# Differential drive of a symmetric coil: quality factor and self-resonance

## Premises and conventions

I want to find how the self-resonant frequency and the quality factor of a symmetric integrated coil change when I drive its two ends in antiphase instead of grounding one of them. I work in the sinusoidal steady state with time factor $e^{j\omega t}$ and $\omega>0$. Phasors are peak amplitudes, voltages are measured from one common ground, and terminal currents count as positive into the coil. My premises are these.

1. **Winding.** The coil is a linear lumped circuit with ends 1 and 2 and a centre tap $t$. Its two halves are identical. Each has resistance $R/2>0$ and self-inductance $L_h$, and their mutual inductance $M$, with $0\le M<L_h$, is oriented so that the fluxes add for a current running from 1 to 2. All three parameters are independent of frequency.
2. **Shunt branches.** Each end is joined to ground by the same admittance $Y_p=G_p+jB_p$, with $B_p=\omega C_p$. This branch consists of resistors and capacitors, with $G_p\ge0$ and $C_p>0$, and both quantities may depend on frequency. The coil model contains no further element, so it has no capacitance between its ends and none at the tap.
3. **Single-ended drive.** End 1 is at voltage $V$, end 2 is grounded, and the tap is open.
4. **Differential drive.** The ends are at $+V/2$ and $-V/2$. The tap is open, grounded, or joined to ground through a passive admittance $Y_t$, which represents the supply feed of an oscillator.

In both drives $V=V_1-V_2$ is the voltage across the whole winding, and I compare the two at equal $V$.

## Step 1: the winding reduces to one series impedance

Let $I_a$ flow from end 1 to the tap and $I_b$ from the tap to end 2. With $z=R/2+j\omega L_h$ and $m=j\omega M$, the voltages across the halves are

$$V_1-V_t=zI_a+mI_b,\qquad V_t-V_2=mI_a+zI_b .$$

I add and subtract these equations:

$$V_1-V_2=(z+m)(I_a+I_b),\qquad V_1+V_2-2V_t=(z-m)(I_a-I_b). \tag{1}$$

If the tap is open, Kirchhoff's current law gives $I_a=I_b$ at once. If the tap is loaded and the drive is differential, I have $I_a-I_b=Y_tV_t$ and $V_1+V_2=0$, and the second equation in (1) becomes

$$(z-m)\left[Y_t+\frac{2}{z-m}\right]V_t=0 .$$

The real part of $z-m$ is $R/2>0$, so $2/(z-m)$ has a positive real part too. A passive $Y_t$ has a non-negative real part. Neither factor in front of $V_t$ can therefore vanish, which forces $V_t=0$ and hence $I_a=I_b$. If the tap is grounded, $V_t=0$ holds from the start and the same equation again gives $I_a=I_b$. The tap is thus a virtual ground in differential drive, and its load drops out of the problem.

In every case allowed by premises 3 and 4, a single current $I_w=I_a=I_b$ runs through the winding. The first equation in (1) then reads

$$V=(R+j\omega L)I_w,\qquad L=2(L_h+M).$$

I write the admittance of this series branch as $Y_s=1/(R+j\omega L)=G_s-jB_s$. Multiplying numerator and denominator by $R-j\omega L$ gives

$$G_s=\frac{R}{R^2+\omega^2L^2},\qquad B_s=\frac{\omega L}{R^2+\omega^2L^2}. \tag{2}$$

With this sign convention both are positive, and the quality factor of the bare winding is $Q_s=B_s/G_s=\omega L/R$.

## Step 2: the admittance in each drive

Each terminal current is the sum of the winding current and the current in the local shunt branch:

$$I_1=Y_s(V_1-V_2)+Y_pV_1,\qquad I_2=Y_s(V_2-V_1)+Y_pV_2. \tag{3}$$

For single-ended drive I put $V_1=V$ and $V_2=0$. The shunt branch at end 2 has no voltage across it, and $I_1=(Y_s+Y_p)V$.

For differential drive I put $V_1=-V_2=V/2$ and obtain $I_1=-I_2=(Y_s+Y_p/2)V$. The current that enters one end leaves the other, so a floating source of voltage $V$ can supply it, and $I_1/V$ is a proper two-terminal admittance. That source sees the two shunt branches in series through ground.

One formula covers both cases:

$$Y_k=Y_s+kY_p=(G_s+kG_p)-j(B_s-kB_p), \tag{4}$$

with $k=1$ for single-ended drive (subscript se) and $k=1/2$ for differential drive (subscript d).

The factor $1/2$ also follows from the power. By (3), the complex power entering the two ends is

$$S=\tfrac12\left(V_1I_1^*+V_2I_2^*\right)=\tfrac12Y_s^*|V|^2+\tfrac12Y_p^*\left(|V_1|^2+|V_2|^2\right).$$

I introduce the common-mode voltage $V_c=(V_1+V_2)/2$, so that $V_{1,2}=V_c\pm V/2$. The cross terms cancel in the sum of squares:

$$|V_1|^2+|V_2|^2=\tfrac12|V|^2+2|V_c|^2 .$$

Grounding one end makes $V_c=V/2$, and the sum is $|V|^2$. Differential drive makes $V_c=0$, and the sum is $|V|^2/2$: there are two branches, each at half the voltage and so each taking a quarter of the power. Because $|V_c|^2\ge0$, no other division of a given $V$ between the ends of the open-tapped coil gives a smaller shunt loss.

## Step 3: what I mean by Q and by self-resonance

I define the terminal quality factor as the ratio of reactance to resistance of the impedance $1/Y_k$. By (4) it is

$$Q_k=-\frac{\operatorname{Im}Y_k}{\operatorname{Re}Y_k}=\frac{B_s-kB_p}{G_s+kG_p}. \tag{5}$$

For a linear network of resistors, capacitors and coupled inductors, the complex-power theorem states that $S=P+2j\omega(W_m-W_e)$. Here $P$ is the mean dissipated power, and $W_m$ and $W_e$ are the mean magnetic and electric energies. The winding holds all the magnetic energy, $L|I_w|^2/4$, and the shunt branches hold all the electric energy. Comparing with $S=Y_k^*|V|^2/2$, I find

$$P=\tfrac12(G_s+kG_p)|V|^2,\qquad W_m=\frac{B_s|V|^2}{4\omega},\qquad W_e=\frac{kB_p|V|^2}{4\omega}. \tag{6}$$

Hence $Q_k=2\omega(W_m-W_e)/P$. At equal $V$ and $\omega$, differential drive leaves the magnetic energy and the winding loss unchanged, while it halves the electric energy and the shunt loss.

I define the self-resonant angular frequency $\omega_k$ as the positive frequency at which $\operatorname{Im}Y_k=0$. There $W_m=W_e$ and $Q_k$ passes through zero.

## Step 4: the shift of the self-resonance

I set $B_s=kB_p$, insert (2), and cancel one factor of $\omega$:

$$R^2+\omega_k^2L^2=\frac{L}{k\,C_p(\omega_k)}. \tag{7}$$

The shunt conductance does not appear, because it adds to the real part of $Y_k$ and leaves the imaginary part unchanged.

For the rest of this step I take $C_p$ to be a constant $C$, and I measure the series loss by $\varepsilon=R^2C/L$. Solving (7) gives $\omega_k^2=1/(kLC)-R^2/L^2$, that is,

$$\omega_{\rm se}^2=\frac{1-\varepsilon}{LC},\qquad \omega_{\rm d}^2=\frac{2-\varepsilon}{LC}.$$

Both resonances exist when $\varepsilon<1$. Their ratio is

$$\frac{\omega_{\rm d}}{\omega_{\rm se}}=\sqrt{\frac{2-\varepsilon}{1-\varepsilon}}=\sqrt2\left[1+\frac{\varepsilon}{4}+O(\varepsilon^2)\right]. \tag{8}$$

For the expansion I used $(1-\varepsilon/2)/(1-\varepsilon)=1+\varepsilon/2+O(\varepsilon^2)$ and took the square root. The self-resonance therefore rises by $\sqrt2$ in the limit $R\ll\sqrt{L/C}$. A finite series resistance subtracts the same amount from both squared frequencies and so pushes their ratio above $\sqrt2$.

## Step 5: the gain in terminal Q

At a fixed frequency I introduce two dimensionless numbers,

$$g=\frac{G_p}{G_s},\qquad b=\frac{B_p}{B_s}.$$

By (6), $g$ is the ratio of shunt loss to winding loss and $b$ is the ratio of electric to magnetic energy, both taken in single-ended drive. I require $b<1$, so that the coil is inductive in both drives. Dividing the numerator of (5) by $B_s$ and the denominator by $G_s$ gives

$$Q_k=Q_s\,\frac{1-kb}{1+kg}.$$

The factor $Q_s$ cancels between the two drives, and the gain splits into a loss factor and a capacitive factor:

$$\frac{Q_{\rm d}}{Q_{\rm se}}=F_gF_b,\qquad F_g=\frac{1+g}{1+g/2}=2-\frac{2}{2+g},\qquad F_b=\frac{1-b/2}{1-b}=1+\frac{b}{2(1-b)}. \tag{9}$$

The last form of each factor shows its range. $F_g$ rises monotonically from 1 at $g=0$ towards 2 as $g\to\infty$. $F_b$ rises monotonically from 1 at $b=0$ and diverges as $b\to1$, where $Q_{\rm se}$ vanishes while $Q_{\rm d}$ is still positive. Differential drive therefore gives the higher $Q$ throughout $0<b<1$.

When shunt loss dominates,

$$\lim_{g\to\infty}\frac{Q_{\rm d}}{Q_{\rm se}}=\frac{2-b}{1-b}=2+\frac{b}{1-b}. \tag{10}$$

This limit exceeds 2 by $b/(1-b)$ and tends to 2 as $b\to0$. For constant capacitance, (2) gives $b=\varepsilon+\omega^2LC$, which reduces to $(\omega/\omega_{\rm se})^2$ as $\varepsilon\to0$. Small $b$ then means operation well below the single-ended self-resonance. At half that frequency, for instance, $b=1/4$ and the limit (10) is $7/3$.

To locate the boundary between gains below and above 2, I put (9) over a common denominator:

$$\frac{Q_{\rm d}}{Q_{\rm se}}-2=\frac{(2-b)(1+g)-2(1-b)(2+g)}{(1-b)(2+g)}=\frac{b(3+g)-2}{(1-b)(2+g)}.$$

The denominator is positive. The gain is thus below 2 for $b<2/(3+g)$ and above 2 for $2/(3+g)<b<1$.

## Step 6: the gain in the Q of a tuned tank

In an oscillator tank the coil is tuned to resonance at the working frequency. I model this by a lossless capacitor $C_T$ across the driven port, chosen separately for each drive so that the total susceptance vanishes:

$$\omega C_T=B_s-kB_p. \tag{11}$$

This capacitance is positive because $b<1$. It adds the electric energy $C_T|V|^2/4$ and no loss. By (6) and (11), the total electric energy now equals $W_m$, and the total stored energy is $2W_m$. I define the tank quality factor as $\omega$ times the stored energy divided by the dissipated power:

$$Q_{T,k}=\frac{2\omega W_m}{P}=\frac{B_s}{G_s+kG_p}=\frac{Q_s}{1+kg},\qquad \frac{Q_{T,\rm d}}{Q_{T,\rm se}}=F_g. \tag{12}$$

The capacitive factor has gone, because the shunt capacitance now forms part of the tuning capacitance. The tank gain stays below 2 for every finite $g$ and tends to 2 for dominant shunt loss, whatever the value of $b<1$.

To hold a steady amplitude, an active circuit must replace the power $P$ by presenting the conductance $-(G_s+kG_p)$ at the port. Differential drive reduces the magnitude of this conductance, and the power needed at equal $V$, by the same factor $F_g$.

## Step 7: a shunt branch made of oxide and substrate

Equations (9) to (12) compare the drives at one frequency, so they hold for any frequency dependence of $Y_p$. Equation (8) compares two different frequencies and rests on a constant $C_p$. For a coil on silicon I now model the shunt branch as an oxide capacitance $C_{\rm ox}$ in series with the parallel combination of a substrate resistance $R_{\rm sub}$ and a substrate capacitance $C_{\rm sub}$:

$$Y_p=\left[\frac{1}{j\omega C_{\rm ox}}+\frac{R_{\rm sub}}{1+j\omega R_{\rm sub}C_{\rm sub}}\right]^{-1}=j\omega\,\frac{C_{\rm ox}+j\omega\tau C_\infty}{1+j\omega\tau},$$

where $\tau=R_{\rm sub}(C_{\rm ox}+C_{\rm sub})$ and $C_\infty=C_{\rm ox}C_{\rm sub}/(C_{\rm ox}+C_{\rm sub})$. Multiplying numerator and denominator by $1-j\omega\tau$ separates the real and imaginary parts:

$$G_p=\frac{\omega^2\tau\,(C_{\rm ox}-C_\infty)}{1+\omega^2\tau^2},\qquad C_p=C_\infty+\frac{C_{\rm ox}-C_\infty}{1+\omega^2\tau^2}. \tag{13}$$

Since $C_\infty<C_{\rm ox}$, the capacitance $C_p$ falls monotonically with frequency from $C_{\rm ox}$ to $C_\infty$. I insert it in (7), write $u=\omega_k^2$, and clear the denominators:

$$k\,(C_{\rm ox}+C_\infty\tau^2u)(R^2+L^2u)-L(1+\tau^2u)=0 .$$

This is the quadratic $p_2u^2+p_1u+p_0=0$ with

$$p_2=kC_\infty\tau^2L^2,\qquad p_1=k\left(C_{\rm ox}L^2+C_\infty\tau^2R^2\right)-L\tau^2,\qquad p_0=kC_{\rm ox}R^2-L .$$

I require $R^2C_{\rm ox}<L$. Then $p_0<0<p_2$ in both drives, so one root is negative and one is positive. The positive root is

$$\omega_k^2=\frac{-p_1+\sqrt{p_1^2-4p_2p_0}}{2p_2}. \tag{14}$$

The denominators I cleared are positive, so the quadratic has the sign of $\operatorname{Im}Y_k$: the coil is inductive below $\omega_k$ and capacitive above it. At $\omega_{\rm se}$, where $B_s=B_p$, equation (4) gives $\operatorname{Im}Y_{\rm d}=-B_p/2<0$. It follows that $\omega_{\rm d}>\omega_{\rm se}$, and hence that $C_p(\omega_{\rm d})<C_p(\omega_{\rm se})$. Dividing (7) for one drive by (7) for the other, I get

$$\frac{\omega_{\rm d}^2+R^2/L^2}{\omega_{\rm se}^2+R^2/L^2}=2\,\frac{C_p(\omega_{\rm se})}{C_p(\omega_{\rm d})}>2. \tag{15}$$

Thus $\omega_{\rm d}^2>2\omega_{\rm se}^2+R^2/L^2$, and $\sqrt2$ is a lower bound on the frequency ratio for this network. The bound is approached when $R\ll\omega_{\rm se}L$ and the ratio of the two capacitances in (15) tends to 1.

## Result

Under premises 1 to 4, the winding is shunted by $Y_p$ when one end is grounded and by $Y_p/2$ when it is driven differentially. The self-resonance rises by $\sqrt2$ in the limit of small series loss, provided $C_p$ is the same at both resonances. The terminal $Q$ rises by $F_gF_b$, which tends to 2 when shunt loss dominates and the electric energy is small compared with the magnetic energy. The $Q$ of a tank tuned by a lossless capacitor rises by $F_g$, which tends to 2 when shunt loss dominates.

## Numerical illustration: the centre-tapped coil of a CMOS oscillator

I take an oscillator at $f_0$ = 5 GHz with a peak voltage of 1 V across the coil. The coil is a model with assumed parameters, and all results below belong to that model. For the winding I assume $L_h$ = 0.65 nH, $M$ = 0.35 nH and $R$ = 4 Ω. For each shunt branch I assume $C_{\rm ox}$ = 150 fF, $C_{\rm sub}$ = 50 fF and $R_{\rm sub}$ = 400 Ω. The tap feeds the supply in differential drive and is left open in the single-ended comparison.

The total inductance is $L$ = 2 nH. At $f_0$, equation (2) gives $G_s$ = 1.01 mS and $B_s$ = 15.9 mS, so that $Q_s$ = 15.7. The shunt branch has $\tau$ = 80 ps and $C_\infty$ = 37.5 fF, and (13) gives $G_p$ = 1.21 mS and $C_p$ = 52.9 fF. The two ratios of Step 5 are $g$ = 1.20 and $b$ = 0.105. Both $b$ and $R^2C_{\rm ox}/L$ = 0.0012 are below 1, as the derivation requires.

The terminal quality factor $Q_k$ of (5) is plotted against frequency for both drives, with the assumed circuit elements held fixed and with $G_p$ and $C_p$ following (13). The curves coincide at low frequency, where the shunt branches hardly matter, and then separate, with differential drive reaching a higher maximum at a higher frequency. Each curve passes through zero at its self-resonance, 18.1 GHz in single-ended drive and 25.8 GHz in differential drive, above which the coil is capacitive.

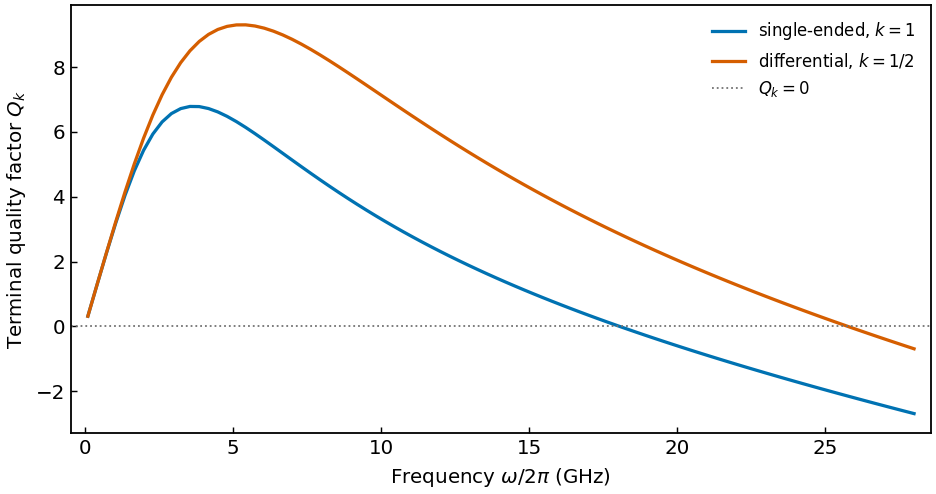

| Quantity | Equation | Single-ended | Differential |
|---|---|---|---|
| Port conductance at $f_0$ (mS) | (4) | 2.22 | 1.62 |
| Terminal $Q$ at $f_0$ | (5) | 6.38 | 9.29 |
| Tuning capacitance (fF) | (11) | 452 | 478 |
| Tank $Q$ at $f_0$ | (12) | 7.13 | 9.81 |
| Dissipated power (mW) | (6) | 1.11 | 0.808 |
| Self-resonance $\omega_k/2\pi$ (GHz) | (14) | 18.1 | 25.8 |

The self-resonance rises by a factor of 1.427, which is 0.90 % above $\sqrt2$. Most of this excess comes from the fall of $C_p$ from 38.8 fF at the lower resonance to 38.2 fF at the upper one: with these capacitances and with the $R^2/L^2$ terms dropped, (15) gives a ratio of 1.427.

The terminal $Q$ rises by a factor of 1.46, the product of $F_g$ = 1.38 and $F_b$ = 1.06. This gain is below 2, as Step 5 requires when $b$ is smaller than $2/(3+g)$ = 0.476. The shunt branches take 54.6 % of the dissipated power in single-ended drive and 37.6 % in differential drive. Because the winding loss is the same in both, halving the shunt loss raises the tank $Q$ of this oscillator by a factor of 1.38 and lowers the power needed to sustain the same amplitude by 27.3 %.